\section*{Integrated Laue reflectivity of a lossless parallel plate: solution key}

\subsection*{Problem}

A plane X-ray wave of photon energy 40 keV crosses a crystal plate of thickness $t=$ 0.5 mm in the symmetric Laue geometry. The reflecting planes stand perpendicular to the faces, and all three Miller indices of the reflection equal 3. The electric field is perpendicular to the plane of incidence and diffraction. Absorption is zero, and the incident wave and one diffracted wave are kept.

The plate is a model of a silicon plate. Its cubic lattice parameter is assumed to be $a=$ 0.54 nm, and the Fourier coefficient of its susceptibility for this reflection is assumed to be $\chi=$ 0.18 ppm. The origin is chosen so that $\chi$ is real and positive.

Find the reflectivity integrated over the deviation parameter $y$, as a function of thickness, and evaluate it for this plate.

\subsection*{Conventions and the plane-wave reflectivity (5 marks)}

Let $\lambda$ be the wavelength, $k=2\pi/\lambda$, $\theta$ the Bragg angle and $\Delta\theta$ the deviation of the incident direction from it. The incident wave vector is $\mathbf K_0$ with $|\mathbf K_0|=k$, and the diffracted one is $\mathbf K_0+\mathbf h$ with $|\mathbf h|=2k\sin\theta$. To first order in $\Delta\theta$,
\begin{equation}
k^2-|\mathbf K_0+\mathbf h|^2
=4k^2\sin\theta\,[\sin(\theta+\Delta\theta)-\sin\theta]
=2k^2\sin(2\theta)\,\Delta\theta .
\end{equation}
Define
\begin{equation}
\Lambda=\frac{\lambda\cos\theta}{\chi},\qquad
y=\frac{\sin(2\theta)}{\chi}\,\Delta\theta,\qquad
A=\frac{\pi t}{\Lambda},\qquad s=\sqrt{1+y^2}.
\label{eq:defs}
\end{equation}
The length $\Lambda$ is the Pendell\"osung length at $y=0$. Insert the two waves into the wave equation, drop second derivatives of their amplitudes with respect to the depth $z$, and set the normal component of both wave vectors to $k\cos\theta$ in the first-derivative terms. After a common phase factor is removed, the amplitudes obey
\begin{equation}
\frac{d}{dz}\begin{pmatrix}D_0\\ D_h\end{pmatrix}
=\frac{i\pi}{\Lambda}\,M\begin{pmatrix}D_0\\ D_h\end{pmatrix},
\qquad
M=\begin{pmatrix}-y&1\\ 1&y\end{pmatrix}.
\end{equation}
Since $M^2=s^2\,\mathbf 1$, the solution operator is
\begin{equation}
e^{iAM}=\cos(As)\,\mathbf 1+\frac{i\sin(As)}{s}\,M .
\end{equation}
With $D_0(0)=1$ and $D_h(0)=0$ the diffracted fraction at the exit face is
\begin{equation}
r(y)=|D_h(t)|^2=\frac{\sin^2(As)}{s^2}.
\label{eq:plane}
\end{equation}
The required quantity is
\begin{equation}
R_y=\int_{-\infty}^{\infty} r(y)\,dy ,
\label{eq:target}
\end{equation}
with the linear relation between $y$ and $\Delta\theta$ used over the whole range of integration.

\subsection*{Wrong attempt (0 marks for its result)}

\textbf{This attempt is wrong.} It carries the fringes of a plane wave at fixed deviation over to the integrated reflectivity. At $y=0$, equation \eqref{eq:plane} gives $\sin^2(A)$, which is periodic in $t$ with period $\Lambda$. The attempt assigns this thickness dependence to every $y$ and takes it out of the integral:
\begin{equation}
R_y\;\overset{\text{wrong}}{=}\;\sin^2(A)\int_{-\infty}^{\infty}\frac{dy}{1+y^2}.
\label{eq:fault}
\end{equation}
The remaining integral is $\pi$, and the attempt ends with
\begin{equation}
R_y^{\text{wrong}}=\pi\sin^2\!\left(\frac{\pi t}{\Lambda}\right),
\label{eq:wrong}
\end{equation}
an undamped fringe pattern between 0 and $\pi$.

\subsection*{The symptom (3 marks)}

At $t=\Lambda$ the wrong result \eqref{eq:wrong} vanishes. The integrand $r(y)$ is continuous and nowhere negative, and at $s=3/2$ it equals
\begin{equation}
\frac{\sin^2(3\pi/2)}{(3/2)^2}>0 .
\end{equation}
Its integral is therefore positive, which contradicts \eqref{eq:wrong}.

The thin-plate limit gives a second contradiction. With $y=v/A$,
\begin{equation}
\frac{R_y}{A}=\int_{-\infty}^{\infty}
\frac{\sin^2\sqrt{A^2+v^2}}{A^2+v^2}\,dv
\;\longrightarrow\;\int_{-\infty}^{\infty}\frac{\sin^2v}{v^2}\,dv=\pi
\qquad(A\to0).
\label{eq:thin}
\end{equation}
The limit may be taken inside because the integrand is bounded by the smaller of 1 and $1/v^2$. Hence $R_y$ starts in proportion to $t$, whereas \eqref{eq:wrong} starts as $\pi A^2$, proportional to $t^2$.

The thickness average does not reveal the error: the mean of \eqref{eq:wrong} over one period is $\pi/2$, and the correct result below tends to the same value.

\subsection*{The faulty line (2 marks)}

The fault is in \eqref{eq:fault}, where $\sin^2(As)$ was replaced by $\sin^2(A)$. At deviation $y$ the period in thickness is $\Lambda/\sqrt{1+y^2}$, so different deviations oscillate with different periods. For any $A>0$ the discarded phase $A(s-1)$ grows without bound as $|y|$ grows. The sine must stay inside the integral.

\subsection*{Mended derivation (7 marks)}

Write the integrand as an integral over a running thickness parameter $b$:
\begin{equation}
\frac{\sin^2(As)}{s^2}=\int_0^A\frac{\sin(2bs)}{s}\,db .
\label{eq:param}
\end{equation}
Integrate over $|y|<Y$, exchange the two finite integrals, and let $Y\to\infty$:
\begin{equation}
R_y=\lim_{Y\to\infty}\int_0^A db\int_{-Y}^{Y}\frac{\sin(2bs)}{s}\,dy .
\end{equation}
The limit may pass under the integral over $b$ if the inner integral is bounded uniformly in $b$ and $Y$. The part $|y|<1$ is bounded because $|\sin(2bs)/s|\le1$. For $y>1$, use $s$ as variable:
\begin{equation}
\frac{\sin(2bs)}{s}\,dy=g(s)\,\frac{\sin(2bs)}{s}\,ds,
\qquad g(s)=\frac{s}{\sqrt{s^2-1}} .
\end{equation}
Here $g$ is positive and decreases from its finite value at $y=1$. The second mean value theorem bounds this part by the product of that value and a difference of two sine integrals, which is bounded. The part $y<-1$ is equal to it by symmetry. Dominated convergence then permits the exchange.

With $y=\sinh u$ one has $s=\cosh u$ and $dy/s=du$. The Mehler--Sonine integral, valid for $b>0$, gives
\begin{equation}
\int_{-\infty}^{\infty}\sin(2b\cosh u)\,du=\pi J_0(2b).
\label{eq:mehler}
\end{equation}
Substituting $b=x/2$ yields the result:
\begin{equation}
\boxed{\;R_y=\pi\int_0^AJ_0(2b)\,db=\frac{\pi}{2}\int_0^{2\pi t/\Lambda}J_0(x)\,dx,
\qquad A=\frac{\pi t}{\Lambda}\;}
\label{eq:result}
\end{equation}
Because $J_0(0)=1$, it reproduces the thin-plate form $\pi A$ of \eqref{eq:thin}.

\textbf{Damping.} Use $\int_0^\infty J_0\,dx=1$, $(xJ_1)'=xJ_0$ and $J_0'=-J_1$. Two integrations by parts give
\begin{equation}
\int_X^\infty J_0\,dx=-J_1(X)+\frac{J_0(X)}{X}-\int_X^\infty\frac{J_0}{x^2}\,dx .
\end{equation}
The last two terms are of order $X^{-3/2}$. With the leading large-argument form of $J_1$ and $X=2\pi t/\Lambda$,
\begin{equation}
R_y=\frac{\pi}{2}\left[1+\frac{\sin(2\pi t/\Lambda-\pi/4)}{\sqrt{\pi A}}\right]+O(A^{-3/2}).
\label{eq:asym}
\end{equation}
The oscillation about $\pi/2$ decays as $t^{-1/2}$.

\textbf{Positions of the extrema.} From \eqref{eq:result}, $dR_y/dA=\pi J_0(2\pi t/\Lambda)$. The extrema lie at
\begin{equation}
t_n=\frac{\Lambda z_n}{2\pi},
\end{equation}
where $z_n$ is the $n$th positive zero of $J_0$; odd $n$ gives maxima and even $n$ gives minima. For large $n$, $z_n$ approaches $(n-1/4)\pi$, so $t_n$ approaches $n\Lambda/2-\Lambda/8$. The wrong formula places its extrema at $n\Lambda/2$.

\subsection*{Size of the error for the model plate (3 marks)}

The wavelength is $\lambda=hc/E=$ 0.03100 nm, with $E$ the photon energy. The spacing for this reflection is $a/(3\sqrt3)=$ 0.1039 nm, and Bragg's law gives $\theta=$ 8.58 degrees. Equation \eqref{eq:defs} then gives $\Lambda=$ 0.1703 mm and $A=$ 9.225.

The two formulas give, at $t=$ 0.5 mm:

\begin{center}
\begin{tabular}{lll}
 & $R_y$ & integrated over angle ($\mu$rad)\\ \hline
correct, \eqref{eq:result} & 1.30 & 0.792\\
wrong, \eqref{eq:wrong} & 0.124 & 0.0755
\end{tabular}
\end{center}

The angular values follow from $d(\Delta\theta)=[\chi/\sin(2\theta)]\,dy$. The wrong value is too small by a factor of 10.5; its relative error is −90.5 \%. The two leading terms of \eqref{eq:asym} give 1.30 for the same plate.

The first four extrema of the model plate show the damping and the displacement:

\begin{center}
\begin{tabular}{cccc}
$n$ & correct $t_n$ (mm) & correct $R_y$ & wrong position (mm)\\ \hline
1 & 0.0652 & 2.31 & 0.0851\\
2 & 0.150 & 1.05 & 0.170\\
3 & 0.235 & 1.99 & 0.255\\
4 & 0.320 & 1.21 & 0.341
\end{tabular}
\end{center}

The distance of the correct extremum from $\pi/2$ falls from 0.739 at $n=1$ to 0.363 at $n=4$. The wrong formula gives $\pi$ at odd $n$ and zero at even $n$, so its distance from $\pi/2$ stays at $\pi/2$.

The integrated reflectivity $R_y$ from \eqref{eq:result} and from the wrong formula \eqref{eq:wrong} is plotted against the thickness $t$, with the photon energy held at 40 keV, $a$ at 0.54 nm and $\chi$ at 0.18 ppm. The correct curve rises linearly at first and then oscillates about $\pi/2$ with shrinking amplitude, while the wrong one keeps swinging between 0 and $\pi$ and reaches each extremum at a larger thickness.

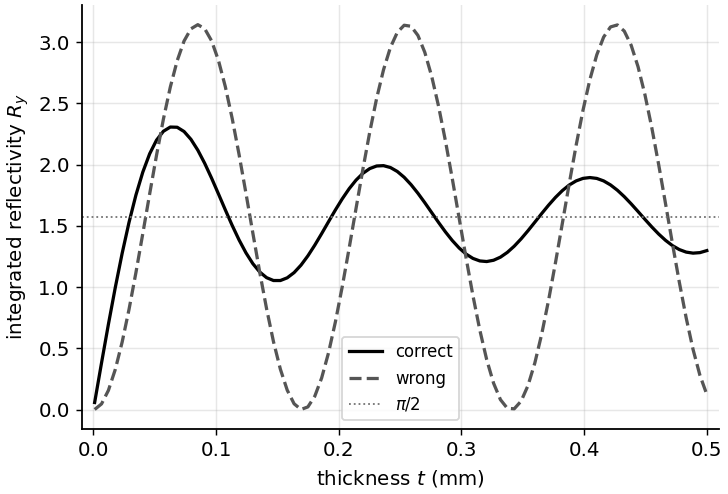

